Student: An isolated piece of oxide is bombarded with negative electrons, and you claim that it settles at a positive potential. What is the claim in full, and what goes into it?

Lecturer: Let e > 0 be the elementary charge and I > 0 the magnitude of the beam current landing on the piece. Per incident electron, on average η electrons are backscattered, with 0 ≤ η < 1, and δ secondary electrons are emitted. The secondaries leave the surface with a kinetic energy E distributed in proportion to E/(E+W)⁴, where W is a positive constant energy. The piece has potential V relative to grounded surroundings. I write U = eV for the product of e and V; after a number, eV means the electronvolt.

For V ≥ 0, secondaries with E > U escape, and those with E < U return and are absorbed without further emission. All backscattered electrons escape. No other current flows, and δ, η and W stay constant during charging. The claim is that for δ + η > 1 the steady potential is the positive root of

δW²(W + 3U)/(W + U)³ = 1 − η,   with U = eV.   (1)

I abbreviate r = (1 − η)/δ, so that the condition δ + η > 1 reads 0 < r < 1.

Student: I object to the barrier already. An electron leaving at a grazing angle has hardly any outward velocity. Why should its total energy decide whether it escapes?

Lecturer: Take a sphere of radius a with its charge spread uniformly over the surface and the ground far away. Its capacitance is C = 4πε₀a. Treat the electron as a nonrelativistic test charge, emitted at angle θ to the normal. At distance ρ from the centre, put s = a/ρ. The potential energy is −Us, and conservation of angular momentum makes the tangential kinetic energy Es² sin²θ. Conservation of energy leaves the radial kinetic energy

K = E − U(1 − s) − Es² sin²θ = (E − U)(1 − s) + Es(1 − s sin²θ).   (2)

For E > U both terms of the last form are positive throughout 0 < s < 1, so the electron has no turning point, whatever θ is. For E < U the expression tends to the negative value E − U as s → 0, so the electron turns round and retraces its radial motion to the surface. For this geometry the rule follows from mechanics.

First derivation: the balance of currents

Lecturer: Treat the charge as a continuous variable driven by the mean currents. To normalise the spectrum, split it as

E/(E+W)⁴ = 1/(E+W)³ − W/(E+W)⁴.

Its integral from U to infinity is 1/[2(U+W)²] − W/[3(U+W)³]. At U = 0 this equals 1/(6W²), so the normalised spectrum is

f(E) = 6W²E/(E+W)⁴.   (3)

The escaping fraction S(U) is the integral of f from U to infinity:

S(U) = 3W²/(W+U)² − 2W³/(W+U)³ = W²(W + 3U)/(W+U)³.   (4)

Now count charge. The beam brings −I per unit time. The backscattered electrons leave +ηI behind, and the escaping secondaries leave +δS(U)I. The returning secondaries contribute nothing, since they bring back the charge they took. With the charge equal to CV,

C dV/dt = I[δS(eV) − (1 − η)].   (5)

The potential is steady when the bracket vanishes, and with (4) that is equation (1).

Student: A vanishing bracket does not show that the piece ever gets there. There could be several roots, or an unstable one.

Lecturer: At V = 0 we have S = 1, and the bracket equals δ + η − 1 > 0. More electrons leave than arrive, which is why the sign of the charge is positive. As V → ∞, S tends to zero and the bracket tends to −(1 − η) < 0. In between, dS/dU = −f(U) is negative, so the bracket falls strictly and has one zero. Call it V₀, with U₀ = eV₀. The potential rises when it is below V₀ and falls when it is above, so an initially uncharged piece approaches V₀ monotonically. The charge builds the barrier that stops the charging.

For a small departure v = V − V₀, equation (5) becomes C dv/dt = −eIδf(U₀)v. The departure decays exponentially with the time constant

τ = C/[eIδf(U₀)].   (6)

Student: Surely a stronger beam charges it to a higher potential.

Lecturer: The current multiplies the whole bracket in (5). It shortens τ and leaves the zero where it is. The capacitance likewise enters τ and drops out of V₀. And if δ + η ≤ 1, the bracket is negative for every V > 0, so there is no positive steady potential at any current.

Second derivation: the most probable charge

Student: Charge comes in whole electrons, and each escape is a matter of chance. I want a derivation that uses neither a smooth charging equation nor your integral.

Lecturer: Then we find the escape probability by counting, and the potential as the peak of a probability distribution. Label each secondary by y = W/(E+W), which lies between 0 and 1. Then E = W(1 − y)/y, and the magnitude of dE/dy is W/y². The weight E/(E+W)⁴ equals (1 − y)y³/W³, so the density of y is proportional to y(1 − y).

Now draw three independent numbers uniformly between 0 and 1 and keep the middle one. For it to lie in a small interval dy at y, one number must fall in that interval, one below it and one above it. There are 3! = 6 ways to assign these roles, so the density of the middle number is 6y(1 − y). It has the same shape as the density of y, and both are normalised, so they are equal.

Student: There are no three random numbers inside the oxide.

Lecturer: The argument needs the equality of the two distributions and nothing more, because equal distributions give equal probabilities. A secondary escapes when E > U, that is, when y < p, where

p = W/(W + U).

The middle of three numbers lies below p when two or all three of them do. By the binomial law the escape probability is

Q(U) = 3p²(1 − p) + p³ = 3p² − 2p³ = W²(W + 3U)/(W+U)³.   (7)

As U rises from zero to infinity, p falls from 1 to 0, and Q falls strictly from 1 to 0 with it.

Next let the piece carry the charge ne, with n an integer, and put ε = e²/C. The barrier in state n is nε. For n ≤ 0 there is no barrier, and I set Q = 1. Model the charge as a memoryless process that changes by one electron at a time. A primary that is not backscattered lowers n by one, at the rate w₋ = (1 − η)I/e. An escaping secondary raises n by one, at the rate w₊(n) = δQ(nε)I/e. I take these rates to hold for every n.

Let P(n) be the probability of state n. The net flow of probability from n to n + 1 is

J(n) = w₊(n)P(n) − w₋P(n+1),

and dP(n)/dt = J(n−1) − J(n). In a stationary distribution J is therefore the same for all n. The rates are bounded and a normalised P(n) tends to zero at large n, so this common value is zero. Hence

P(n+1)/P(n) = Q(nε)/r.   (8)

Student: Setting J to zero looks like the balance of currents under another name.

Lecturer: Equation (8) holds at every n, including states in which the two rates are far apart. It fixes the relative probabilities of all charges and does not yet single one out. To single one out, look for the largest probability. For n ≤ 0 the ratio is 1/r > 1. For positive n it falls steadily towards zero. So P(n) decays at least geometrically in both directions, can be normalised, and has a single peak. The peak is at the smallest integer m for which the ratio is no longer above 1:

Q(mε) ≤ r < Q((m − 1)ε).   (9)

Since Q is continuous and falls strictly, it takes the value r at one energy U₀, and (9) places that energy between (m − 1)ε and mε. The most probable potential me/C therefore lies within one step e/C of the solution of Q(eV) = r. Insert (7) and multiply by δ, and you have equation (1).

Student: A peak can be broad. Why should the most probable potential be the potential?

Lecturer: Fix a small energy Δ > 0. For barriers above U₀ + Δ, each ratio in (8) is at most Q(U₀ + Δ)/r, a constant below 1. The number of steps from there to U₀ + 2Δ grows as Δ/ε. The total probability beyond U₀ + 2Δ is thus bounded by the tail of a geometric series, which vanishes as ε → 0. The inverse ratios give the same conclusion below U₀ − 2Δ. For large capacitance the distribution concentrates at the root of (1).

We also get its width. From (7), the logarithmic slope at U₀ is

b = −d(ln Q)/dU = 6U₀/[(W + U₀)(W + 3U₀)].

To first order about the peak, (8) gives ln P(n+1) − ln P(n) = −b(nε − U₀). Summing these increments gives a parabola for ln P, so to leading order in ε the distribution is Gaussian, with variance 1/(bε) in n. Multiplying by (e/C)² gives the variance of the potential:

σ² = (W + U₀)(W + 3U₀)/(6U₀C).

Solving for the potential

Student: Both routes end in a cubic. Can you solve it and say which root is meant?

Lecturer: In terms of p the equation is 3p² − 2p³ = r. Put p = 1/2 − sin φ. The identity sin 3φ = 3 sin φ − 4 sin³φ turns it into sin 3φ = 1 − 2r. A positive potential requires 0 < p < 1, which is covered by −π/6 < φ < π/6, so the principal value of the arcsine selects the root:

p₀ = 1/2 − sin[(1/3) arcsin(1 − 2r)],   V₀ = (W/e)(1/p₀ − 1).

At fixed yields, V₀ is proportional to W. Two limits follow from (4). For small U, 1 − S tends to 3U²/W², so just above threshold eV₀ ≈ W√[(δ + η − 1)/(3δ)]. For large U, S tends to 3W²/U², so for small r we have eV₀ ≈ W√[3δ/(1 − η)].

Student: Give me a case with numbers.

Lecturer: Take a model oxide grain under a beam of energy E₀ = 1 keV and current I = 1 pA. Assume δ = 6, η = 0.2, W = 3 eV and a radius a = 50 nm. The results belong to this model. We get r = 0.133, p₀ = 0.229 and

V₀ = 10.10 V.

The time constant (6) is 5.01 × 10⁻⁵ s. In the second route one electron changes the potential by 28.8 mV. The most probable state is m = 351, at a potential of 10.11 V, within one step of V₀ as (9) requires. The width of the distribution is σ = 0.455 V.

Student: That potential looks too high. The derivative of (3) vanishes at E = W/3, so the spectrum peaks at 1.0 eV. A barrier of a few times that should be enough.

Lecturer: The balance is set by the area of the tail. At U = W, equation (4) gives S = 1/2, so half of the secondaries still escape. The steady state requires the escaping share to fall to r, here 13.3 percent, and the tail falls off as slowly as 1/U².

Student: Then I distrust the tail. It runs to infinite energy, although the beam has a finite energy.

Lecturer: Cut the spectrum off at E₀ and renormalise it to the same δ. The escaping fraction becomes [S(U) − S(E₀)]/[1 − S(E₀)], so r in the formula for p₀ is replaced by r + (1 − r)S(E₀). In our model S(E₀) = 2.68 × 10⁻⁵, and the cut lowers V₀ by 1.25 mV.

What each route assumes

Student: Now separate the premises. What does the first route need that the second does not?

Lecturer: It treats the charge as continuous and lets it follow the mean currents, with each electron's escape or return counted at the moment of emission. It makes no assumption about how the emission events are correlated in time. In return it gives the steady potential, its stability and the time constant, and it says nothing about fluctuations.

The second route keeps the charge discrete and also counts each escape at once. It assumes memoryless steps of one electron, a barrier nε in state n, and a stationary distribution. It gives equation (1) for the most probable potential to within e/C, and for the potential itself in the limit ε → 0. It also gives the width σ. Its counting argument rests on the particular form E/(E+W)⁴, which produces the density y(1 − y).

Student: Single steps are a strong premise. With your yield, one primary releases several secondaries together.

Lecturer: Let them come in bursts, with every member of a burst meeting the barrier nε that stood before it. The mean change of n per primary is then δQ(nε) − (1 − η). In a stationary distribution with a finite mean charge, the average of this change must vanish. Writing ⟨Q⟩ for the average of Q over that distribution, we have δ⟨Q⟩ = 1 − η, which becomes (1) when the distribution is concentrated at one potential. The width σ was derived for single steps and keeps that premise.

Student: And the agreement of the two routes cannot test what they share.

Lecturer: Correct. They share the spectrum, a single potential for the whole emitting surface, and the absence of leakage and of space charge. They share constant δ, η and W while the landing energy rises from E₀ to E₀ + eV. Both let every backscattered electron escape and absorb every returning secondary without new emission. Finally, both use a barrier that selects by total energy, which (2) established for the sphere.

To see what that last premise does, replace the sphere by an infinite, uniformly charged plane facing a parallel grounded electrode. Tangential momentum is now conserved, and escape requires E cos²θ > U. Assume a cosine law of emission at every energy, with probability 2 cos θ sin θ dθ. Then cos²θ is uniform between 0 and 1, and an electron with E > U escapes with probability 1 − U/E. The escaping fraction is the integral of 6W²(E − U)/(E+W)⁴ from U to infinity, which is W²/(W+U)². Setting it equal to r gives

V₀(plane) = (W/e)(1/√r − 1).

With the same assumed yields and the same W this is 5.22 V, against 10.1 V for the sphere. The plane also returns fast electrons that leave obliquely, so it reaches the balance at a lower potential. Equation (1) holds for a barrier that returns the secondaries with E < eV and lets the others go.

The plot below shows the escaping fraction against the potential for the sphere and for the plane, both with W = 3 eV. The piece charges until this fraction has fallen to the level r = 0.133, set by δ = 6 and η = 0.2. The curve for the plane lies lower at every positive potential and meets that level at 5.22 V, while the curve for the sphere reaches it only at 10.1 V.

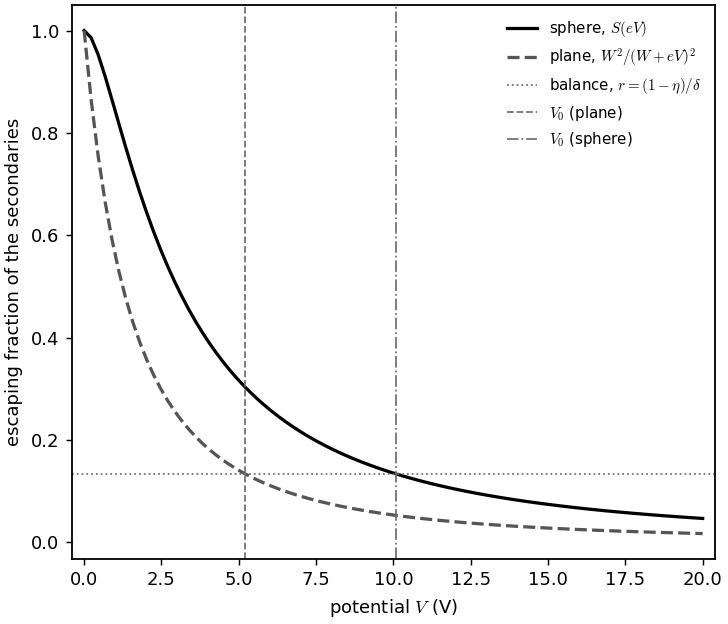

